# Reading dislocation length from etch pits on ribbon silicon

An etched section shows pits per area, $P$. The quantity wanted is the dislocation line length per volume, $L_V$. In the two-population model below, pits counted on sections of four orientations give $L_V$, the density of the aligned lines and their direction.

## From lines to pits

Premises: every crossing of a line with the section gives one pit, nothing else gives a pit, and the dislocations are statistically homogeneous in the sampled volume.

Take a block with base area $A$ parallel to the section and height $H$, and place the section at a height chosen uniformly between 0 and $H$. A line element $d\ell$ at angle $\theta$ to the section normal spans the height $|\cos\theta|\,d\ell$. The section therefore cuts it with probability $|\cos\theta|\,d\ell/H$. Summing over the total length $L_V A H$ and dividing by $A$ gives the expected pit density

$$P = L_V\,\langle|\cos\theta|\rangle ,$$

where the average is weighted by line length. Two cases follow:

- Parallel lines: $P = L_V|\cos\theta|$.
- Isotropic lines: $\langle|\cos\theta|\rangle=\tfrac12\int_0^{\pi}|\cos\theta|\sin\theta\,d\theta=\tfrac12$, so $P=L_V/2$.

## The problem

Let $x$ run across the ribbon width, $y$ along the normal of its face and $z$ along the pulling direction. The model ribbon contains two populations:

- isotropic lines of density $L_i$;
- parallel lines of density $L_p$, lying in the ribbon plane along $\mathbf u=(\sin\beta,0,\cos\beta)$, with $-\pi/2<\beta\le\pi/2$.

A section with unit normal $\mathbf n$ then has

$$P(\mathbf n)=\tfrac12 L_i+L_p|\mathbf n\cdot\mathbf u| .$$

The counts below were made for this exercise and rounded to whole pits. Each comes from an area $A$ = 1 mm².

| Section normal | Pits counted |
|---|---|
| $y$ (ribbon face) | $N_y$ = 411 |
| $z$ (cross-section) | $N_z$ = 1287 |
| $x$ (lengthwise section) | $N_x$ = 883 |
| $(\hat x+\hat z)/\sqrt2$ (oblique section) | $N_o$ = 668 |

**Find** $L_i$, $L_p$, $\beta$ and the total $L_V=L_i+L_p$, with their standard deviations.

## Solution

Write $P_k=N_k/A$. The aligned lines do not cross the ribbon face, so $P_y=L_i/2$. Subtracting this from the other two densities leaves

$$a=P_z-P_y=L_p\cos\beta,\qquad b=P_x-P_y=L_p|\sin\beta| .$$

Hence

$$L_i=2P_y,\qquad L_p=\sqrt{a^2+b^2},\qquad |\beta|=\arctan(b/a).$$

**Sign of β.** The first three sections give the same densities for $\beta$ and $-\beta$. The oblique section separates them, because its expected count is

$$N_\pm=N_y+\frac{A\,|a\pm b|}{\sqrt2},$$

with the upper sign for $\beta>0$. The data give $N_+$ = 1360 and $N_-$ = 697, to be compared with the observed 668. The negative sign is chosen after the errors have been worked out. The oblique count is used for this choice alone and does not enter the fitted values.

## How count errors carry through

Assume that the four counts are independent and Poisson distributed. The variance of $N_k$ is then estimated by $N_k$ itself, and that of $P_k$ by $N_k/A^2$. With $c=a/L_p$ and $s=b/L_p$, differentiation gives, to first order,

$$\delta L_p=c\,\delta P_z+s\,\delta P_x-(c+s)\,\delta P_y,$$

$$\delta L_V=c\,\delta P_z+s\,\delta P_x+(2-c-s)\,\delta P_y,$$

$$\delta|\beta|=\frac{c\,\delta P_x-s\,\delta P_z+(s-c)\,\delta P_y}{L_p}.$$

Squaring the coefficients and adding the independent variances:

$$\sigma_{L_i}=\frac{2\sqrt{N_y}}{A},$$

$$\sigma_{L_p}=\frac{\sqrt{c^2N_z+s^2N_x+(c+s)^2N_y}}{A},$$

$$\sigma_{L_V}=\frac{\sqrt{c^2N_z+s^2N_x+(2-c-s)^2N_y}}{A},$$

$$\sigma_\beta=\frac{\sqrt{c^2N_x+s^2N_z+(s-c)^2N_y}}{A\,L_p}.$$

The last line is in radians.

For the sign choice, let $D_\pm=N_o-N_\pm$. Since $a>b>0$ here,

$$\operatorname{Var}D_-=N_o+N_y+\tfrac12(N_z+N_x),$$

$$\operatorname{Var}D_+=N_o+(\sqrt2-1)^2N_y+\tfrac12(N_z+N_x).$$

The observed count differs from $N_-$ by 0.62 standard deviations and from $N_+$ by 16. This selects $\beta<0$.

The angle $\varphi$ of the section normal, measured from $z$ towards $x$ in the ribbon plane, is varied in the figure, which shows the expected pit density for both signs of $\beta$. Held fixed are $L_i$ = 822 mm⁻², $L_p$ = 995 mm⁻² and $|\beta|$ = 28.3°. The two curves meet at the $z$ and $x$ sections, but at the oblique section they are far apart, and the count there lies close to the curve for $\beta<0$.

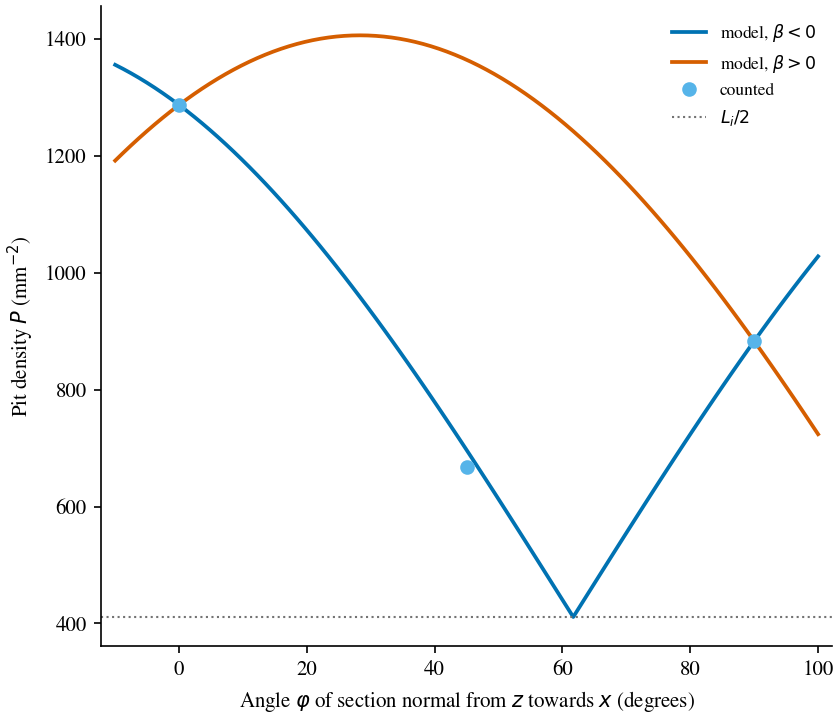

## Answer

| Quantity | Estimate | Standard deviation |
|---|---|---|
| $L_i$ (mm⁻²) | 822 | 41 |
| $L_p$ (mm⁻²) | 995 | 44 |
| $L_V$ (mm⁻²) | 1817 | 37 |
| $\beta$ (degrees) | −28.3 | 1.9 |

The unit mm⁻² means millimetres of line per cubic millimetre.

The total has a smaller standard deviation than the aligned part. An upward error in $P_y$ raises $L_i$ and lowers $L_p$, so the two errors partly cancel in the sum.

Doubling the ribbon-face density, as if all lines were isotropic, would return $L_i$ in place of $L_V$. In this model ribbon that misses 54.8 % of the line length.